# Vortex core gyration: one core, one nonlinear coefficient

## Premises and sign convention

I describe the vortex in a circular free layer by its core position $\mathbf X=(x,y)$, measured from the disc centre. The disc has radius $R$, and the reduced orbit radius is $s=|\mathbf X|/R$, with $0\le s<1$. I take the core to be massless and rigid, so that the forces on it add to zero:

$$-G_v\,\hat{\mathbf z}\times\dot{\mathbf X}-D(s)\,\dot{\mathbf X}-k(s)\,\mathbf X+\sigma J\,\hat{\mathbf z}\times\mathbf X=0 .$$

The coefficients obey

$$k(s)=k_0(1+as^2),\qquad D(s)=D_0(1+bs^2),$$

with $G_v,k_0,D_0,\sigma>0$. The last force is the spin torque: it is tangential and proportional to $Js$. The core polarity is chosen so that $G_v>0$ gives counterclockwise gyration seen from $+z$, and $J>0$ is the current direction that pushes the core along this gyration. I write $\omega$ for angular frequency and $f=\omega/2\pi$ for cycles per second.

## Radius and phase separate

I put $x+iy=R\,s\,e^{i\varphi}$. The cross product with $\hat{\mathbf z}$ becomes multiplication by $i$. The radial and tangential parts of the force balance, divided by $Rs$, are

$$G_v\dot\varphi-D\,\frac{\dot s}{s}=k,\qquad G_v\frac{\dot s}{s}+D\,\dot\varphi=\sigma J .$$

This is a linear pair for $\dot s/s$ and $\dot\varphi$, and it gives

$$\frac{\dot s}{s}=\frac{G_v\sigma J-Dk}{G_v^2+D^2},\qquad
\dot\varphi=\frac{G_vk+D\sigma J}{G_v^2+D^2}.$$

At the centre the growth rate changes sign at

$$J_c=\frac{D_0k_0}{G_v\sigma}.$$

On a steady orbit $\dot s=0$. The radial equation then gives the frequency, and the tangential one gives the radius:

$$\omega=\frac{k_0(1+as^2)}{G_v},\qquad \frac{J}{J_c}=(1+as^2)(1+bs^2).$$

The second condition is a power balance. The spin torque supplies $\sigma J\,\omega R^2s^2$, damping removes $D\omega^2R^2s^2$, and the two agree when $\sigma J=D\omega$.

## General statement near threshold

I define the overdrive $\varepsilon=J/J_c-1$ and expand the orbit condition to first order in $s^2$. For $a+b>0$,

$$s^2=\frac{J/J_c-1}{a+b}+O(\varepsilon^2).$$

The same leading term follows for any smooth $k$ and $D$ that are even in $s$, with $a$ and $b$ their relative coefficients of $s^2$, because terms in $s^4$ enter the orbit condition at second order.

## The smallest model

With $a=b=0$ the orbit condition reads $J=J_c$ and fixes no radius. At least one nonlinear coefficient is therefore needed. I keep $a>0$ and set $b=0$: one core, two real coordinates, constant damping. The orbit condition is now linear in $s^2$, so for $J>J_c$

$$s_\infty^2=\frac{J/J_c-1}{a},\qquad \omega_\infty=\frac{k_0}{G_v}\frac{J}{J_c}=\frac{\sigma J}{D_0}.$$

No expansion was made. The orbit stays inside the disc as long as $J/J_c<1+a$.

The approach to the orbit is solvable too. With $q=s^2$ and

$$\Gamma=\frac{D_0k_0}{G_v^2+D_0^2},$$

the radial equation becomes the logistic equation

$$\dot q=2\Gamma q(\varepsilon-aq).$$

For a start at $q_0=s_0^2>0$ and $\varepsilon\ne0$ its solution is

$$q(t)=\frac{\varepsilon q_0E}{\varepsilon+aq_0(E-1)},\qquad E=e^{2\Gamma\varepsilon t}.$$

I read off three cases:

- For $\varepsilon>0$, $E$ grows without bound and $q\to\varepsilon/a$. Every nonzero start ends on the same orbit.
- For $\varepsilon<0$, $E\to0$ and the core returns to the centre.
- At $\varepsilon=0$ the logistic equation reduces to $\dot q=-2\Gamma aq^2$, and $q=q_0/(1+2\Gamma aq_0t)$. The return is algebraic instead of exponential.

The phase needs no further integral. With constant damping, the tangential equation is a total time derivative. For $\varphi(0)=0$ it integrates to

$$\varphi(t)=\omega_\infty t-\frac{G_v}{D_0}\ln\frac{s(t)}{s_0}.$$

The logarithm is the phase lost, relative to a core turning at $\omega_\infty$ from the start, while the orbit expands.

## Numbers for a model disc

I give the model the geometry of a NiFe disc in an MgO junction, with a diameter of 500 nm. The force coefficients are assumed, so the results below belong to the model and not to the materials.

| quantity | assumed value |
|---|---|
| $G_v$ | 1.5 × 10⁻¹³ kg/s |
| $k_0$ | 2 × 10⁻⁴ N/m |
| $D_0$ | 3 × 10⁻¹⁵ kg/s |
| $\sigma$ | 2 × 10⁻¹⁶ N m/A |
| $a$ | 0.5 |

The threshold density is $J_c=$ 2.00 × 10⁶ A/cm². For a uniform density over the disc this is a current of 3.93 mA. The frequency at vanishing radius is $k_0/(2\pi G_v)=$ 212 MHz.

I now drive the disc at $J=$ 2.4 × 10⁶ A/cm², so that $J/J_c=$ 1.20. The closed form gives:

- $s_\infty^2=$ 0.400, an orbit radius of 158 nm;
- $f_\infty=$ 255 MHz;
- a time constant $1/(2\Gamma\varepsilon)=$ 93.8 ns for small deviations from the orbit.

The last item follows by linearising the logistic equation at $q=\varepsilon/a$, where a deviation obeys $\delta\dot q=-2\Gamma\varepsilon\,\delta q$.

For the transient I start at $s_0=$ 0.05. Solving $q(t)=\eta\,q_\infty$ for the time, with $q_\infty=s_\infty^2$, gives

$$t_\eta=\frac{1}{2\Gamma\varepsilon}\ln\!\left[\frac{\eta}{1-\eta}\,\frac{q_\infty-q_0}{q_0}\right].$$

With $\eta=$ 0.9 this is 681 ns. The total phase lag, $(G_v/D_0)\ln(s_\infty/s_0)$, amounts to 20.2 turns.

The inside-disc condition $J<(1+a)J_c$ puts the upper end of this model at 3.00 × 10⁶ A/cm², above the chosen drive.

## Comparison: nonlinear damping put back

With both coefficients positive, the orbit condition is the quadratic

$$ab\,q^2+(a+b)q-\varepsilon=0 .$$

Its product of roots is negative for $\varepsilon>0$, so exactly one root is positive:

$$s^2=\frac{-(a+b)+\sqrt{(a+b)^2+4ab\varepsilon}}{2ab}
=\frac{\varepsilon}{a+b}-\frac{ab\,\varepsilon^2}{(a+b)^3}+O(\varepsilon^3).$$

The first term is the general statement. For $b=0$ the quadratic reduces to the linear equation $aq=\varepsilon$, so the smallest model reproduces the leading term at every overdrive that keeps the core inside the disc.

I take an assumed $b=$ 0.3 and compare three versions at the same $J$. The middle one has nonlinear damping but a constant stiffness, so its radius is $s^2=\varepsilon/b$ and its frequency stays at $k_0/(2\pi G_v)$.

| nonlinear terms kept | $s^2$ | radius (nm) | $f$ (MHz) |
|---|---|---|---|
| $a$ | 0.400 | 158 | 255 |
| $b$ | 0.667 | 204 | 212 |
| $a$ and $b$ | 0.239 | 122 | 238 |

For the last row the leading formula gives $s^2=$ 0.250, a radius of 125 nm and a frequency of 239 MHz. It overestimates the radius, because the positive term $abq^2$ has been dropped from the quadratic.

How far above threshold does the leading formula stay close to the full orbit? The plot shows $s^2$ from the formula and from the quadratic root against the overdrive $\varepsilon$, with $a=$ 0.5 and $b=$ 0.3 held fixed. The two curves leave the threshold with the same slope; at the chosen drive the formula is only 4.5 % too high in $s^2$, and the gap widens steadily beyond it.

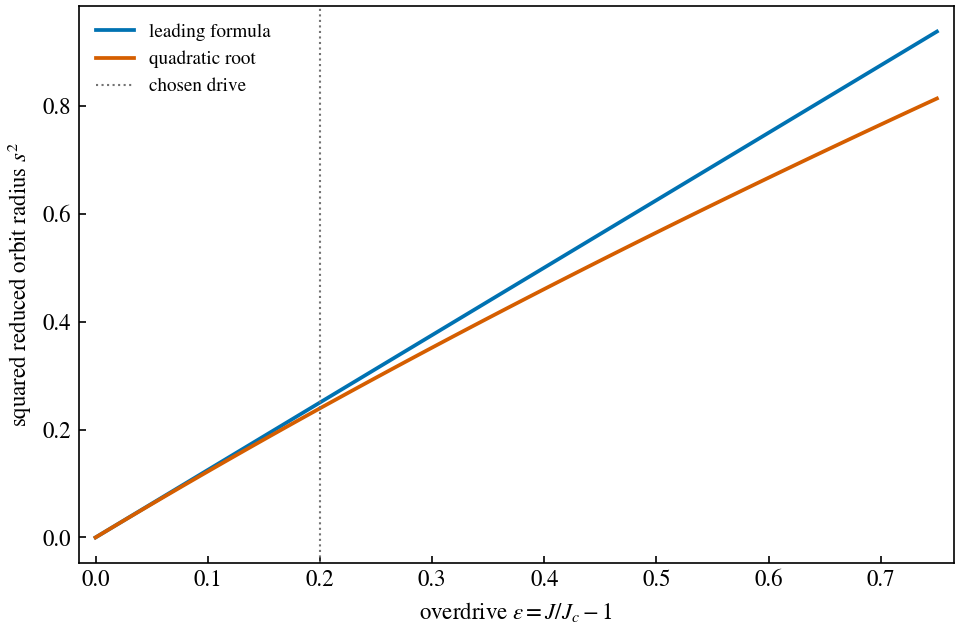

I can bound this overestimate without solving for the root. Let $q_1=\varepsilon/(a+b)$ be the leading value. Dividing the quadratic by $(a+b)q$ gives

$$\frac{q_1}{q}-1=\frac{ab}{a+b}\,q<\frac{ab\,\varepsilon}{(a+b)^2}\le\frac{\varepsilon}{4}.$$

The strict inequality uses $q<q_1$, and the last one uses $(a-b)^2\ge0$. For positive $a$ and $b$, the relative excess in $s^2$ is thus below a quarter of the overdrive, whatever their ratio.

| $\varepsilon$ | leading $s^2$ | quadratic root | excess (%) | bound $\varepsilon/4$ (%) |
|---|---|---|---|---|
| 0.02 | 0.0250 | 0.0249 | 0.467 | 0.500 |
| 0.1 | 0.125 | 0.122 | 2.29 | 2.50 |
| 0.200 | 0.250 | 0.239 | 4.49 | 5 |

## Stability of the full orbit

I linearise $\dot q=2q\,(\dot s/s)$ about the root $q$ of the quadratic. The numerator $G_v\sigma J-Dk$ vanishes there, so its derivative alone contributes:

$$\delta\dot q=-\lambda\,\delta q,\qquad
\lambda=\frac{2q\,D_0k_0\,(a+b+2abq)}{G_v^2+D_0^2(1+bq)^2}.$$

For $a,b>0$ the rate $\lambda$ is positive and the orbit is stable. Inserting $q\simeq\varepsilon/(a+b)$ gives $\lambda=2\Gamma\varepsilon+O(\varepsilon^2)$. The coefficients cancel at leading order, so the smallest model also has the right return rate near threshold.

If instead $a+b<0$, the small root of the orbit condition lies at $\varepsilon<0$, and $\lambda$ is negative there. That orbit is unstable, which is why the general statement carries the condition $a+b>0$.

## Separating the two coefficients

The radius and the frequency respond differently to $a$ and $b$. At threshold, with $\omega_0=k_0/G_v$,

$$S=\frac{d(s^2)}{d(J/J_c)}=\frac{1}{a+b},\qquad
W=\frac{d(\omega/\omega_0)}{d(J/J_c)}=\frac{a}{a+b}.$$

These invert to

$$a=\frac{W}{S},\qquad b=\frac{1-W}{S}.$$

The smallest model has $W=1$: its frequency is proportional to the current density. For the full model disc $W=$ 0.625. Nonlinear damping limits the radius and thereby weakens the tuning of frequency by current, although $b$ does not appear in $\omega=k_0(1+as^2)/G_v$.